# Existence of the Knudsen minimum in a plane channel

## Premises and conventions

A gas of molecular mass $m$ fills the gap $-h/2<y<h/2$ between two parallel walls of unlimited length and width. Gas and walls share the temperature $T$, and the pressure $p(x)$ varies along $x$. The premises are:

1. The gas obeys the Bhatnagar–Gross–Krook (BGK) equation $\mathbf v\cdot\nabla f=\nu(f_{\rm loc}-f)$, where $f_{\rm loc}$ is the Maxwellian with the local density, velocity and temperature.
2. The walls re-emit all molecules diffusely, with a Maxwellian at rest at temperature $T$ and no net flux through the wall.
3. The quantity $\kappa=(h/p)\,dp/dx$ is small, and terms of first order in $\kappa$ are kept.
4. The viscosity $\eta$ does not depend on pressure.

Define

$$v_0=\sqrt{2k_BT/m},\qquad \delta=\frac{hp}{\eta v_0},\qquad \dot m=-\frac{h^2}{v_0}\frac{dp}{dx}\,G(\delta),$$

where $\dot m$ is the mass flow per unit width and $G$ the reduced flow. The Knudsen minimum is a minimum of $G$ at finite $\delta>0$.

The collision rate follows from the viscosity. In a weak shear $u_x(y)$ the first correction to the local Maxwellian $f_M$ is $-(v_y/\nu)(2v_xu_x'/v_0^2)f_M$, with $v_x$ measured from the local gas velocity. Its shear stress is $-(\rho v_0^2/2\nu)u_x'=-(p/\nu)u_x'$, because $p=\rho v_0^2/2$. Hence $\nu=p/\eta$ and $\nu h/v_0=\delta$.

## Reduction to one integral equation

Write $s=y/h$, $\mathbf c=\mathbf v/v_0$ and $f=f_M(1+\varphi)$, where $f_M$ is now the Maxwellian at rest with density $p(x)/k_BT$. The pressure gradient contributes a source odd in $c_x$. Collisions and walls preserve this parity, so density and temperature have no first-order perturbation, and $\varphi=0$ for molecules leaving a wall. With $u$ the gas velocity along $x$, the linear equation is

$$c_y\frac{\partial\varphi}{\partial s}+\kappa c_x=\delta\left(\frac{2c_xu}{v_0}-\varphi\right).$$

Set $\varphi=-2\kappa c_x z(s,c)$ with $c=c_y$, and let

$$\langle a\rangle=\frac1{\sqrt\pi}\int_{-\infty}^{\infty}a\,e^{-c^2}dc,\qquad w(s)=\langle z\rangle .$$

Since the Gaussian average of $c_x^2$ is $1/2$, $u=-\kappa v_0w$. The equation becomes

$$c\,\frac{\partial z}{\partial s}+\delta(z-w)=\frac12,\qquad z(-\tfrac12,c>0)=z(\tfrac12,c<0)=0. \tag{1}$$

The mass flow is $\rho\int u\,dy=-\rho hv_0\kappa\int w\,ds$. With $\rho/p=2/v_0^2$ this gives

$$G=2\int_{-1/2}^{1/2}w\,ds. \tag{2}$$

Let $\psi=\delta w+1/2$. Integration of (1) from the wall gives, for $c>0$,

$$z(s,c)=\int_{-1/2}^{s}e^{-\delta(s-t)/c}\,\psi(t)\,\frac{dt}{c},$$

and the mirror expression holds for $c<0$. Averaging over $c$ yields

$$\psi-\delta K\psi=\frac12,\qquad (K\psi)(s)=\frac1{\sqrt\pi}\int_{-1/2}^{1/2}T_{-1}(\delta|s-t|)\,\psi(t)\,dt, \tag{3}$$

$$T_n(x)=\int_0^\infty c^n e^{-c^2-x/c}\,dc .$$

## Solvability, continuity and two bounds

Applied to the constant function 1, the operator gives

$$\delta(K1)(s)=1-\frac1{\sqrt\pi}\int_0^\infty e^{-c^2}\left[e^{-\delta(1/2+s)/c}+e^{-\delta(1/2-s)/c}\right]dc .$$

The bracket is convex and even in $s$, hence smallest at $s=0$. Therefore

$$\delta K1\le q(\delta)=1-\frac2{\sqrt\pi}T_0(\delta/2)<1. \tag{4}$$

The kernel is positive, so the Neumann series of (3) converges and gives the unique bounded solution. This solution is positive and even in $s$. It follows that $z$ is bounded and $z(-s,-c)=z(s,c)$.

Let $(a,b)=\int_{-1/2}^{1/2}ab\,ds$ and $g=(1,K1)$. Since $G=(2/\delta)[(1,\psi)-1/2]$,

$$G=\sum_{n=1}^{\infty}\delta^{n-1}(1,K^n1). \tag{5}$$

**Continuity.** By (4) and the symmetry of $K$, the $n$th term is at most $g\,q^{n-1}$. On an interval $[\alpha,\beta]$ with $\alpha>0$ this is at most $g(\alpha)q(\beta)^{n-1}$, because $g$ decreases and $q$ increases with $\delta$. Each term is continuous by dominated convergence, the kernel at $\alpha$ providing the bound. The series converges uniformly on $[\alpha,\beta]$, so $G$ is continuous for all $\delta>0$.

**Upper bound.** Summing the same estimate gives $G\le g/(1-q)$.

**Lower bound.** The inequality $|a(s)a(t)|\le[a(s)^2+a(t)^2]/2$ and (4) give $(a,\delta Ka)\le q(a,a)$. Thus $A=1-\delta K$ is symmetric and positive definite. With $\chi=A^{-1}1$, the Cauchy–Schwarz inequality for the form $(a,Ab)$ gives

$$1=(1,A\chi)^2\le(1,A1)(\chi,A\chi)=(1-\delta g)(1,\chi).$$

Because $G=[(1,\chi)-1]/\delta$, the two bounds together are

$$\frac{g}{1-\delta g}\le G\le\frac{g}{1-q}. \tag{6}$$

Integrating $\delta K1$ over $s$ gives $g$ in terms of $T_1$:

$$1-\delta g=\frac{2}{\sqrt\pi}\int_0^\infty e^{-c^2}\,\frac c\delta\left(1-e^{-\delta/c}\right)dc=\frac{1-2T_1(\delta)}{\sqrt\pi\,\delta}. \tag{7}$$

The lower bound in (6) is therefore $\sqrt\pi/[1-2T_1(\delta)]-1/\delta$.

## The limit of small $\delta$

Split $T_{-1}(x)$ at $c=1$. The substitution $t=x/c$ gives

$$\int_0^1e^{-x/c}\frac{dc}c=\int_x^\infty\frac{e^{-t}}t\,dt=-\ln x-\gamma+o(1),$$

where $\gamma$ is Euler's constant and $x\to0$. By dominated convergence and the substitution $t=c^2$, the rest of $T_{-1}$ tends to

$$\frac12\left[\int_0^1\frac{e^{-t}-1}{t}dt+\int_1^\infty\frac{e^{-t}}t\,dt\right]=-\frac\gamma2 .$$

Hence $T_{-1}(x)=-\ln x-3\gamma/2+o(1)$. For $x=\delta|s-t|\le\delta$ the remainder vanishes uniformly as $\delta\to0$. The double integral of $-\ln|s-t|$ over the channel is

$$-2\int_0^1(1-r)\ln r\,dr=\frac32,$$

so that

$$g=\frac1{\sqrt\pi}\left[\ln\frac1\delta+\frac32(1-\gamma)\right]+o(1).$$

Since $q=\delta(K1)(0)$, the same expansion gives $q=O(\delta\ln(1/\delta))$. By (6), $0\le G-g\le gq/(1-q)\to0$. Therefore

$$G=\frac1{\sqrt\pi}\left[\ln\frac1\delta+\frac32(1-\gamma)\right]+o(1)\qquad(\delta\to0). \tag{8}$$

## The limit of large $\delta$

**Momentum balance.** The average of (1) gives $d\langle cz\rangle/ds=1/2$. By symmetry $\langle cz\rangle=0$ at $s=0$, so $\langle cz\rangle=s/2$.

**Quadratic balance.** Multiply (1) by $z$, average, and integrate over $s$. Let $B=\langle cz^2\rangle$ at $s=1/2$. Symmetry gives $-B$ at the other wall. With (2),

$$B+\delta\int_{-1/2}^{1/2}\left(\langle z^2\rangle-w^2\right)ds=\frac G4. \tag{9}$$

Because $\langle c\rangle=0$ and $\langle c^2\rangle=1/2$, the Cauchy–Schwarz inequality gives

$$\frac{s^2}4=\langle c(z-w)\rangle^2\le\frac12\left(\langle z^2\rangle-w^2\right).$$

The integral in (9) is thus at least $1/24$, and

$$B\le\frac G4-\frac\delta{24}. \tag{10}$$

**Lower bound.** At $s=1/2$ only $c>0$ contributes, by the wall condition. A subscript $+$ marks averages restricted to $c>0$, with the same prefactor. There

$$\frac1{16}=\langle cz\rangle_+^2\le\langle c\rangle_+\langle cz^2\rangle_+=\frac{B}{2\sqrt\pi},$$

so $B\ge\sqrt\pi/8$. Inserted in (10), this gives for every $\delta>0$

$$G\ge\frac\delta6+\frac{\sqrt\pi}2. \tag{11}$$

**Upper bound.** Let $Q=\langle c^2z\rangle$ and $R=\langle c^3z\rangle$ at $s=1/2$. Equation (1) times $c$, averaged, gives $d\langle c^2z\rangle/ds=-\delta s/2$, hence

$$\langle c^2z\rangle=Q+\frac\delta{16}-\frac{\delta s^2}4 .$$

Equation (1) times $c^2$, averaged and integrated over $s$, gives

$$2R+\delta\left(Q+\frac\delta{24}\right)-\frac{\delta G}4=\frac14,$$

which is

$$G=\frac\delta6+4Q+\frac{8R-1}\delta. \tag{12}$$

From (10), (12) and the Cauchy–Schwarz inequality,

$$B\le Q+\frac{2R}\delta=\left\langle c^2\left(1+\frac{2c}\delta\right)z\right\rangle_+\le\sqrt{MB},$$

$$M=\left\langle c^3\left(1+\frac{2c}\delta\right)^2\right\rangle_+=\frac1{2\sqrt\pi}+\frac3{2\delta}+\frac4{\sqrt\pi\,\delta^2}.$$

So $B\le M$, and then $Q+2R/\delta\le M$. Equation (12) yields

$$G\le\frac\delta6+\frac2{\sqrt\pi}+\frac5\delta+\frac{16}{\sqrt\pi\,\delta^2}. \tag{13}$$

By (11) and (13), $G=\delta/6+O(1)$ as $\delta\to\infty$. The bounded term lies between $\sqrt\pi/2$ and a bound that tends to $2/\sqrt\pi$.

## Existence of the minimum

By (8) and (11), $G\to\infty$ both as $\delta\to0$ and as $\delta\to\infty$. Hence there are $\delta_-<1<\delta_+$ such that $G(\delta)>G(1)$ whenever $\delta<\delta_-$ or $\delta>\delta_+$. On the closed interval $[\delta_-,\delta_+]$ the continuous function $G$ attains a least value, which is at most $G(1)$. This value is the least one for all $\delta>0$, and it is attained at a finite, positive $\delta$. **The Knudsen minimum exists.**

At fixed $h$, $T$, gas and pressure gradient, $\delta$ is proportional to $p$ and $\dot m$ to $G$. The mass flow therefore has a minimum as a function of the local pressure.

The bounds also limit its position. If $\delta_m$ is a minimiser, then $G(\delta_m)\le G(1)\le U_1$, where $U_1$ is the upper bound (6) at $\delta=1$. With (11),

$$\delta_m\le6\left(U_1-\frac{\sqrt\pi}2\right). \tag{14}$$

The lower bound on $G$ rises above the level $U_1=$ 1.78 towards both small and large $\delta$, and a minimiser can lie only where it does not exceed this level. The curves show, against $\delta$, the larger of the lower bounds (6) and (11) and the smaller of the upper bounds (6) and (13). The vertical line marks the limit (14), $\delta=$ 5.38, where the lower bound crosses $U_1$ on the right.

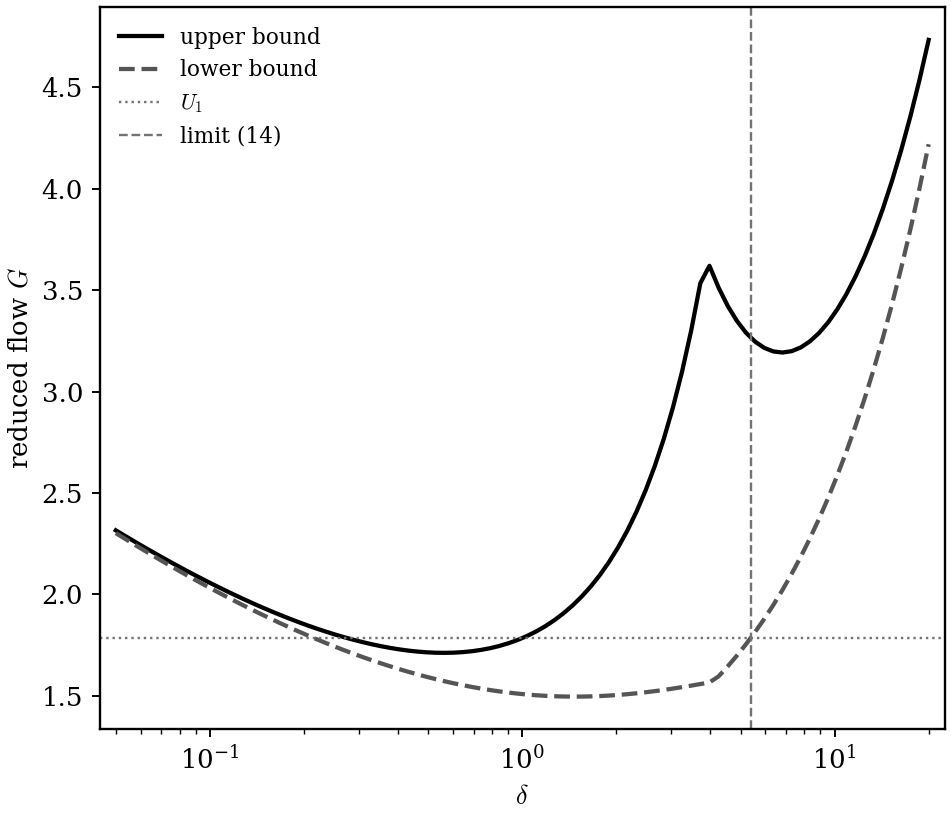

## Numerical illustration: nitrogen in a silicon channel

Take a channel of height $h=$ 10 µm in silicon at 300 K, with nitrogen of molecular mass 28.0 amu between 100 Pa and 100 kPa. The gas is represented by the BGK model with an assumed, pressure-independent viscosity of 1.8 × 10⁻⁵ Pa s, and the walls are assumed to be diffuse. The results are those of this model.

The thermal speed is $v_0=$ 422 m/s. The value $\delta=1$ is reached at $p_1=\eta v_0/h=$ 760 Pa. The table gives rounded bounds on $G$, from (6) in the first two rows and from (11) and (13) in the third.

| Pressure | $\delta$ | Lower bound on $G$ | Upper bound on $G$ |
|---|---:|---:|---:|
| 100 Pa | 0.132 | 1.936 | 1.968 |
| 760 Pa | 1 | 1.507 | 1.784 |
| 100 kPa | 132 | 22.82 | 23.10 |

The upper bound at $p_1$ lies below the lower bounds at both ends of the pressure range. The continuous function $G$ therefore has its least value over this range at an interior pressure. By (11), as in (14), that pressure is at most 4.09 kPa, rounded.

For equal pressure gradients, the ratio of the mass flow at 100 Pa to that at $p_1$ is at least the quotient of the corresponding bounds, which rounds to 1.085. In this model channel, lowering the pressure from $p_1$ to 100 Pa thus increases the mass flow per unit pressure gradient.